Margin comments: electron escape from a metal photocathode

1. Premises. A thick metal film fills the half-space z > 0 and is lit at normal incidence at a vacuum wavelength λ = 266 nm. Its refractive index is n + ik. Each absorbed photon lifts one electron from the Fermi level to E = E_F + hν above the bottom of a free-electron band, with isotropic direction. The first collision removes the electron from the count; the mean free path is l. The flat surface transmits every electron whose energy of motion along the outward normal exceeds W = E_F + φ, and E > W.
Assumed model values: E_F = 7 eV, φ = 3.7 eV, l = 5 nm, n = 1.2, k = 2.5.

2. WRONG ATTEMPT. The light field falls as e^(−κz), with κ = 2πk/λ. "So the excitation depths have the density κe^(−κz)." With b = κl and u₀ = √(W/E), averaging over depth and direction gives
P_wrong = ½[1 − u₀ − (1/b) ln((1 + b)/(1 + bu₀))] = 0.472 %.
This answer is wrong.

3. The symptom. Energy does not balance. Let the field amplitude just inside the metal be A, the angular frequency ω and the speed of light c. The absorbed power per volume is ½ωε₀(2nk)A², and the entering flux is ½cε₀nA². Their ratio, the fraction absorbed per unit depth at the surface, is 2ωk/c = 4πk/λ = 2κ. The attempt has κ there, half as much.

4. The faulty line. It is the quoted density. Absorbed photons follow the loss of flux, and flux goes as the square of the field, e^(−2κz). The intensity coefficient is therefore α = 2κ = 4πk/λ, and the normalised density is αe^(−αz).

5. Why a cosine enters twice. Let u be the cosine of the angle between the electron's path and the outward normal. From depth z the path to the surface is z/u, so the chance of no collision is e^(−z/(lu)). The energy of normal motion is Eu², so escape needs u > u₀.

6. The depth integral. With a = αl,
∫₀^∞ αe^(−αz) e^(−z/(lu)) dz = α/(α + 1/(lu)) = au/(1 + au).

7. The angular integral. Isotropy gives u the density ½ on −1 < u < 1. Since au/(1 + au) = 1 − 1/(1 + au),
P = ½∫ from u₀ to 1 of au/(1 + au) du = ½[1 − u₀ − (1/a) ln((1 + a)/(1 + au₀))].

8. Limits. For a → 0, the integrand tends to au and P → a(1 − u₀²)/4 = αl(E − W)/(4E). For a → ∞, it tends to 1 and P → (1 − u₀)/2.

9. Size of the error. Here hν = 4.66 eV, u₀ = 0.958 and a = 0.591, so P = 0.771 %. The attempt is too low by 38.8 % of this value. Since b = a/2, its integrand is (1 + au)/(2 + au) times the right one. That factor lies between ½ and 1, so the slip understates P for every a > 0, by less than half.

The mean free path l is varied in the plot of P and P_wrong, with λ = 266 nm, E_F = 7 eV, φ = 3.7 eV, n = 1.2 and k = 2.5 held fixed. P_wrong lies below P throughout: by nearly half at short l, and by less and less as both approach the common limit (1 − u₀)/2 at long l.

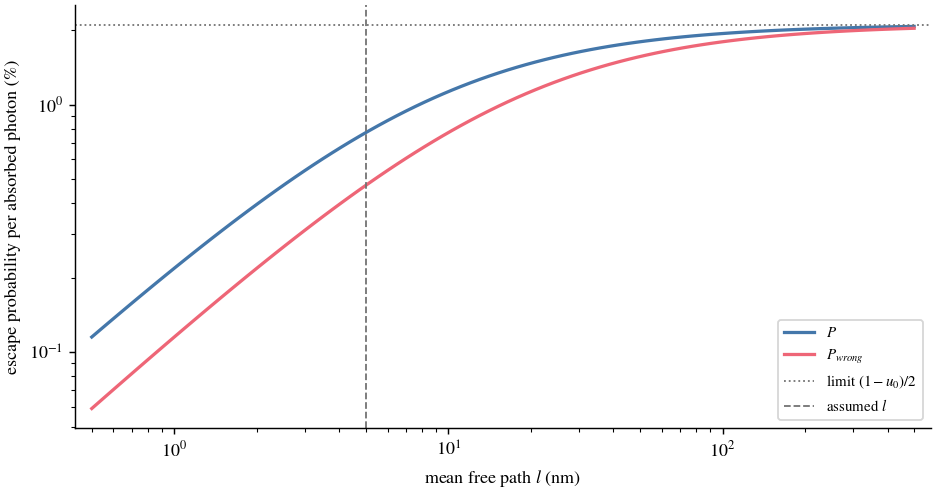

10. Per absorbed or per incident photon? P counts per absorbed photon. Per incident photon the yield is Y = (1 − R)P, with R = [(n − 1)² + k²]/[(n + 1)² + k²] = 0.567. Hence Y = 0.334 %; forgetting 1 − R would overstate it by a factor of 2.31.